# Thickness ratios and volume change on silicide formation

## 1. Reaction, quantities and premises

A metal M reacts with silicon to form one silicide,

$$\mathrm{M}+x\,\mathrm{Si}\;\rightarrow\;\mathrm{MSi}_x ,\qquad x>0 .$$

Three molar volumes enter. $V_M$ is the volume of one mole of metal atoms in the solid metal. $V_{Si}$ is the volume of one mole of silicon atoms in solid silicon. $V_s$ is the volume of one mole of formula units $\mathrm{MSi}_x$ in the silicide, so that it contains one mole of metal atoms and $x$ moles of silicon atoms.

The derivation rests on these premises.

1. **Atom conservation.** Every metal atom and every silicon atom that leaves its original solid enters the silicide. Nothing evaporates, and no other phase forms.
2. **Fixed molar volumes.** Each solid is homogeneous and free of pores. All volumes refer to one common temperature and pressure, and changes of molar volume by stress are set to zero.
3. **Fixed area.** The layers are planar and uniform, and they share a lateral area $A$ that the reaction leaves unchanged. A change of volume therefore appears as a change of thickness.
4. **Sufficient silicon.** The silicon is thick enough to supply the whole reaction.

Section 6 replaces premise 4, and Section 9 replaces premise 3. The symbols $t_M$ and $t_{Si}$ denote the thicknesses of metal and silicon consumed, and $t_s$ denotes the thickness of silicide formed.

## 2. Atom balance

A layer of area $A$ and thickness $t$ has the volume $At$. Division by the molar volume gives the amount of substance in it. The amounts of metal consumed, silicon consumed and silicide formed are therefore

$$n_M=\frac{A t_M}{V_M},\qquad n_{Si}=\frac{A t_{Si}}{V_{Si}},\qquad n_s=\frac{A t_s}{V_s}. \tag{1}$$

One formula unit holds one metal atom and $x$ silicon atoms. Conservation of each element then gives two equations,

$$n_s=n_M,\qquad x\,n_s=n_{Si}. \tag{2}$$

Insertion of (1) into (2) and division by $A$ yield

$$\frac{t_s}{V_s}=\frac{t_M}{V_M},\qquad \frac{x\,t_s}{V_s}=\frac{t_{Si}}{V_{Si}}. \tag{3}$$

For a given $t_M$ these are two linear equations for the two unknowns $t_s$ and $t_{Si}$. Their determinant has the magnitude $1/(V_sV_{Si})$, which is not zero, so the solution is unique.

## 3. Thickness ratios

The first equation of (3) gives $t_s=t_M V_s/V_M$. With this value, the left side of the second equation becomes $x\,t_M/V_M$, and hence $t_{Si}=x\,t_M V_{Si}/V_M$. Per unit thickness of metal consumed, the reaction thus uses the silicon thickness $r_{Si}$ and produces the silicide thickness $r_s$:

$$\boxed{\,r_{Si}\equiv\frac{t_{Si}}{t_M}=\frac{xV_{Si}}{V_M},\qquad r_s\equiv\frac{t_s}{t_M}=\frac{V_s}{V_M}\,} \tag{4}$$

The area has cancelled. If the silicide thickness is prescribed instead, inversion of (4) gives the thicknesses that must be consumed:

$$t_M=\frac{V_M}{V_s}\,t_s,\qquad t_{Si}=\frac{xV_{Si}}{V_s}\,t_s. \tag{5}$$

The silicon consumed per unit thickness of silicide, $xV_{Si}/V_s$, does not contain the molar volume of the metal. The metal volume enters when thicknesses are referred to the metal film.

## 4. Fractional volume change

For one mole of reaction, the reactants occupy $V_M+xV_{Si}$ and the product occupies $V_s$. The fractional volume change, referred to the reactants that are consumed, is

$$\boxed{\,\delta\equiv\frac{V_s-(V_M+xV_{Si})}{V_M+xV_{Si}}=\frac{V_s}{V_M+xV_{Si}}-1\,} \tag{6}$$

A negative $\delta$ denotes contraction. It occurs when $V_s<V_M+xV_{Si}$. Since $V_s$ is positive, $\delta>-1$.

Division of the numerator and denominator of the fraction in (6) by $V_M$ expresses the same quantity through the thickness ratios:

$$1+\delta=\frac{r_s}{1+r_{Si}}=\frac{t_s}{t_M+t_{Si}}. \tag{7}$$

At fixed area, $\delta$ is therefore also the fractional change between the combined thickness of the consumed layers and the thickness of the silicide. Unreacted silicon below the silicide does not belong to the reference volume. If it were included, the same absolute change would be divided by a larger volume.

## 5. Positions of the interfaces during conversion

Let a metal film of initial thickness $h_M$ lie on silicon. The coordinate $z$ points from the silicon towards the metal, with its origin at the initial metal/silicon interface. Silicon far below the reaction stays at rest. The silicide grows as a single layer between silicon and metal, and $u$ is the metal thickness consumed so far, with $0\le u\le h_M$.

By (4), silicon of thickness $r_{Si}u$ has been consumed. The unreacted silicon therefore ends at

$$z_1=-r_{Si}u. \tag{8}$$

On it rests silicide of thickness $r_su$, whose upper boundary is at

$$z_2=z_1+r_su=(r_s-r_{Si})u. \tag{9}$$

The remaining metal has thickness $h_M-u$. The free surface is therefore at

$$z_3=z_2+h_M-u=h_M+(r_s-r_{Si}-1)u. \tag{10}$$

Equation (7) gives $r_s=(1+\delta)(1+r_{Si})$. Hence $r_s-r_{Si}-1=\delta(1+r_{Si})$, and the displacement of the free surface is

$$z_3-h_M=\delta\,(1+r_{Si})\,u. \tag{11}$$

The surface sinks when $\delta<0$. Its displacement is the fractional volume change multiplied by the combined thickness of metal and silicon consumed.

These positions follow from layer thicknesses and from the silicon at rest. They do not depend on whether metal atoms, silicon atoms or both cross the silicide, because premises 1 to 3 fix the same thicknesses in each case.

Atom counts over depth confirm the positions. Take a lower limit $z=-L$ inside the unreacted silicon. The amount of silicon per area above this limit is

$$\frac{z_1+L}{V_{Si}}+\frac{x(z_2-z_1)}{V_s}
=\frac{L}{V_{Si}}-\frac{xu}{V_M}+\frac{xu}{V_M}=\frac{L}{V_{Si}},$$

which equals its initial value. The amount of metal per area is

$$\frac{z_2-z_1}{V_s}+\frac{z_3-z_2}{V_M}
=\frac{u}{V_M}+\frac{h_M-u}{V_M}=\frac{h_M}{V_M},$$

which is also the initial value.

After complete conversion, $u=h_M$, and the upper face of the silicide lies at

$$z_2=z_3=(r_s-r_{Si})h_M=\frac{V_s-xV_{Si}}{V_M}\,h_M. \tag{12}$$

It stands above the original silicon surface if $V_s>xV_{Si}$, and below it if $V_s<xV_{Si}$. This condition differs from the condition for contraction. A reaction with $xV_{Si}<V_s<V_M+xV_{Si}$ contracts and still leaves the silicide surface above the original silicon surface.

## 6. Limited supply of silicon

Now let the silicon be a layer of finite thickness $h_{Si}$ on an inert support. The reaction ends when either element is exhausted. The metal permits consumption up to $u=h_M$. The silicon permits consumption up to $r_{Si}u=h_{Si}$. The final consumed metal thickness is therefore

$$u_f=\min\!\left(h_M,\frac{h_{Si}}{r_{Si}}\right). \tag{13}$$

The stack initially has thickness $h_M+h_{Si}$. It loses metal of thickness $u_f$ and silicon of thickness $r_{Si}u_f$, and gains silicide of thickness $r_su_f$. Its final thickness is

$$h_f=h_M+h_{Si}+(r_s-r_{Si}-1)u_f
=h_M+h_{Si}+\delta(1+r_{Si})u_f. \tag{14}$$

Both elements are used up together when $h_{Si}/h_M=r_{Si}$. Then $u_f=h_M$, the initial thickness is $(1+r_{Si})h_M$, and (14) gives $h_f=(1+\delta)(h_M+h_{Si})$. A larger thickness ratio leaves silicon, and a smaller one leaves metal.

## 7. Formation through an intermediate silicide

Suppose that $\mathrm{MSi}_y$, with $0<y<x$ and molar volume $V_y$ per formula unit, forms first and is then converted completely:

$$\mathrm{M}+y\,\mathrm{Si}\rightarrow\mathrm{MSi}_y,\qquad
\mathrm{MSi}_y+(x-y)\,\mathrm{Si}\rightarrow\mathrm{MSi}_x .$$

The first step turns unit metal thickness into the intermediate thickness $V_y/V_M$ and consumes the silicon thickness $yV_{Si}/V_M$. The atom balance of Section 2, applied to the second step, shows that unit thickness of intermediate consumes $(x-y)V_{Si}/V_y$ of silicon and gives $V_s/V_y$ of final silicide. The total silicon thickness consumed per unit metal thickness is

$$\frac{yV_{Si}}{V_M}+\frac{V_y}{V_M}\,\frac{(x-y)V_{Si}}{V_y}=\frac{xV_{Si}}{V_M}, \tag{15}$$

and the final silicide thickness is

$$\frac{V_y}{V_M}\,\frac{V_s}{V_y}=\frac{V_s}{V_M}. \tag{16}$$

The volume $V_y$ has cancelled from both results. Ratios (4) and volume change (6) therefore describe the completed reaction whether or not this intermediate appeared. 

## 8. Volumes from unit cells and densities

If a unit cell of volume $v$ contains $Z$ formula units, the volume per formula unit is $\Omega=v/Z$ and the molar volume is

$$V=N_A\Omega=\frac{N_A v}{Z}. \tag{17}$$

For an element, the formula unit is one atom. The Avogadro constant $N_A$ cancels from all ratios, so that

$$r_{Si}=\frac{x\Omega_{Si}}{\Omega_M},\qquad
r_s=\frac{\Omega_s}{\Omega_M},\qquad
\delta=\frac{\Omega_s}{\Omega_M+x\Omega_{Si}}-1. \tag{18}$$

The C11$_b$ structure of a disilicide $\mathrm{MSi}_2$ has a body-centred tetragonal lattice with one formula unit per primitive cell. With lattice constants $a$ and $c$, the primitive vectors may be chosen as

$$\tfrac12(-a,a,c),\qquad \tfrac12(a,-a,c),\qquad \tfrac12(a,a,-c).$$

Their triple product is

$$\frac{a^2c}{8}\begin{vmatrix}-1&1&1\\1&-1&1\\1&1&-1\end{vmatrix}
=\frac{4a^2c}{8}=\frac{a^2c}{2}.$$

The volume per formula unit is therefore

$$\Omega_s=\frac{a^2c}{2}. \tag{19}$$

The conventional cell of volume $a^2c$ accordingly contains two formula units.

Mass densities $\rho$ provide the same information. With molar masses $m_M$ and $m_{Si}$, the volumes are $V_M=m_M/\rho_M$, $V_{Si}=m_{Si}/\rho_{Si}$ and $V_s=(m_M+xm_{Si})/\rho_s$. Insertion into (4) gives

$$r_{Si}=\frac{x m_{Si}\rho_M}{m_M\rho_{Si}},\qquad
r_s=\frac{(m_M+xm_{Si})\rho_M}{m_M\rho_s}. \tag{20}$$

These ratios satisfy $\rho_M+\rho_{Si}r_{Si}=\rho_s r_s$, because both sides equal $\rho_M(m_M+xm_{Si})/m_M$. This is conservation of mass per area for unit metal thickness.

A film with pores can be described by its solid volume fraction $f$, where $0<f\le1$. One mole of its solid then occupies the apparent volume $V/f$. Replacement of each $V$ by its $V/f$ in (1) to (7) gives the ratios of apparent layer thicknesses, since the atom balance is unchanged.

## 9. Role of the fixed area

The volume change (6) compares volumes and does not require a fixed area. The thickness ratio does. Suppose that a finite couple with exactly balanced metal and silicon converts completely and that both lateral lengths are multiplied by a factor $\lambda$. The area becomes $\lambda^2A$. Conservation of the amount of silicide gives

$$\frac{\lambda^2A\,t_s'}{V_s}=\frac{A t_M}{V_M},
\qquad t_s'=\frac{r_s t_M}{\lambda^2}, \tag{21}$$

where $t_s'$ is the new silicide thickness. If the body changes its size without changing its shape, its thickness is also multiplied by $\lambda$. The volume is then multiplied by $\lambda^3=1+\delta$, and the fractional change of each length is

$$\lambda-1=(1+\delta)^{1/3}-1. \tag{22}$$

At fixed area the lateral change is zero, and the thickness carries the whole fractional change $\delta$. The two cases contain the same volume of silicide and distribute the change differently among the three directions.

## 10. Sensitivity to the volumes

Differentiation of (6) with respect to each volume gives

$$\frac{\partial\delta}{\partial V_s}=\frac{1+\delta}{V_s},\qquad
\frac{\partial\delta}{\partial V_M}=-\frac{1+\delta}{V_M+xV_{Si}},\qquad
\frac{\partial\delta}{\partial V_{Si}}=-\frac{x(1+\delta)}{V_M+xV_{Si}}. \tag{23}$$

Thus $\delta$ increases with the silicide volume and decreases with either reactant volume. If $V_M$ and $V_{Si}$ may each deviate from their nominal values by a fraction of at most $p$, with $0<p<1$, the extremes of $\delta$ occur when both are largest or both are smallest:

$$\frac{1+\delta}{1+p}-1\;\le\;\delta'\;\le\;\frac{1+\delta}{1-p}-1. \tag{24}$$

Here $\delta$ belongs to the nominal volumes, $\delta'$ belongs to the altered ones, and $V_s$ is held fixed.

The final surface height (12) contains the difference $V_s-xV_{Si}$. When the two terms are close, a small fractional change of $V_{Si}$ can reverse the sign of the height. The illustration below tests this case.

## 11. Illustration: a tungsten film converted to WSi$_2$

A dense tungsten film of thickness 20 nm lies on silicon and is converted completely by $\mathrm{W}+2\,\mathrm{Si}\rightarrow\mathrm{WSi}_2$. Premises 1 to 4 apply, with $x=2$.

**Input volumes.** For C11$_b$ WSi$_2$, the lattice constants are $a$ = 3.21395 Å and $c$ = 7.83128 Å (compiled values, Pavlosiuk 2022). They are taken to hold in the common state of premise 2. Equation (19) gives $\Omega_s$ = 40.45 Å$^3$ per formula unit. The volumes per atom of the reactants are assumed parameters of the model: $\Omega_W$ = 16 Å$^3$ and $\Omega_{Si}$ = 20 Å$^3$. The thicknesses and volume changes below are therefore results of this model.

**Ratios and thicknesses.** Equation (18) gives

- silicon consumed per unit tungsten thickness: $r_{Si}=2\Omega_{Si}/\Omega_W$ = 2.50;
- silicide formed per unit tungsten thickness: $r_s=\Omega_s/\Omega_W$ = 2.53.

The film consumes 50 nm of silicon and gives 50.6 nm of WSi$_2$.

**Volume change.** The reactants occupy 56 Å$^3$ per formula unit of product. Hence

$\delta=\Omega_s/(\Omega_W+2\Omega_{Si})-1$ = −27.8 %.

The reaction contracts. At fixed area, the combined consumed thickness of 70 nm becomes 50.6 nm, and the free surface moves by −19.4 nm. The negative sign means motion towards the silicon. For a balanced couple free to contract without change of shape, (22) would instead give a change of −10.3 % in each length.

**Interface positions.** Equations (8) to (10) give the following positions, measured from the original silicon surface.

| Stage | Silicon/silicide, $z_1$ (nm) | Silicide/tungsten, $z_2$ (nm) | Free surface, $z_3$ (nm) |
|---|---:|---:|---:|
| Half of the tungsten consumed | −25 | 0.279 | 10.3 |
| All of the tungsten consumed | −50 | 0.558 | 0.558 |

In the last row no tungsten remains, so $z_2$ and $z_3$ coincide.

How do the three boundaries move as the tungsten is consumed? The figure shows their positions against $u$ for the film of initial thickness 20 nm, with the atomic volumes fixed at $\Omega_W$ = 16 Å$^3$ and $\Omega_{Si}$ = 20 Å$^3$ and the silicide volume at $\Omega_s$ = 40.45 Å$^3$. The silicide/tungsten boundary stays close to the original silicon surface at $z=0$, while the silicon/silicide boundary moves down into the silicon and the free surface sinks until it meets the silicide.

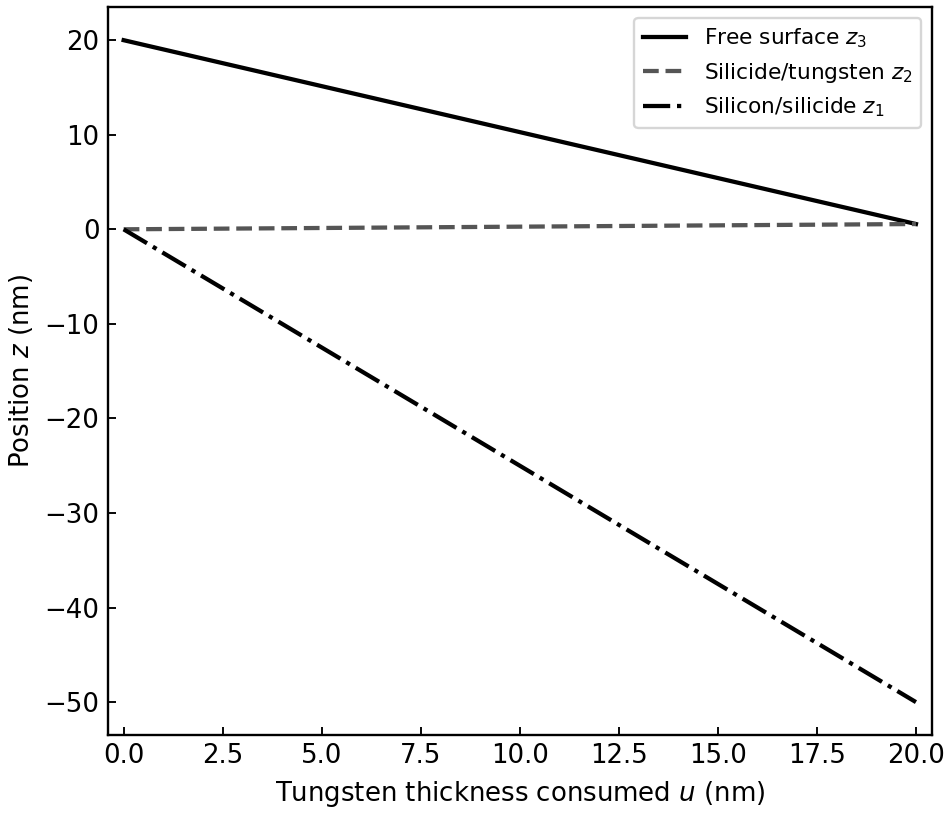

**Mass check.** With atomic masses of 183.84 amu for tungsten and 28.085 amu for silicon, the consumed layers contain 0.382 g/m$^2$ of tungsten and 0.117 g/m$^2$ of silicon. The silicide layer contains 0.498 g/m$^2$, which equals their sum.

**Effect of the assumed volumes.** Let both assumed atomic volumes vary independently by up to an assumed 2 %. Equation (24) then places the volume change between −29.2 % and −26.3 %, so contraction persists throughout this range.

The final height of the silicide surface is $(\Omega_s-2\Omega_{Si})t_W/\Omega_W$, where $t_W$ is the initial tungsten thickness. Its numerator is positive at the smallest $\Omega_{Si}$ and negative at the largest. Both extremes of the height therefore occur at the smallest $\Omega_W$, and they are 1.59 nm and −0.451 nm. Within the stated range, the model fixes the sign of the volume change but does not fix whether the silicide ends above or below the original silicon surface.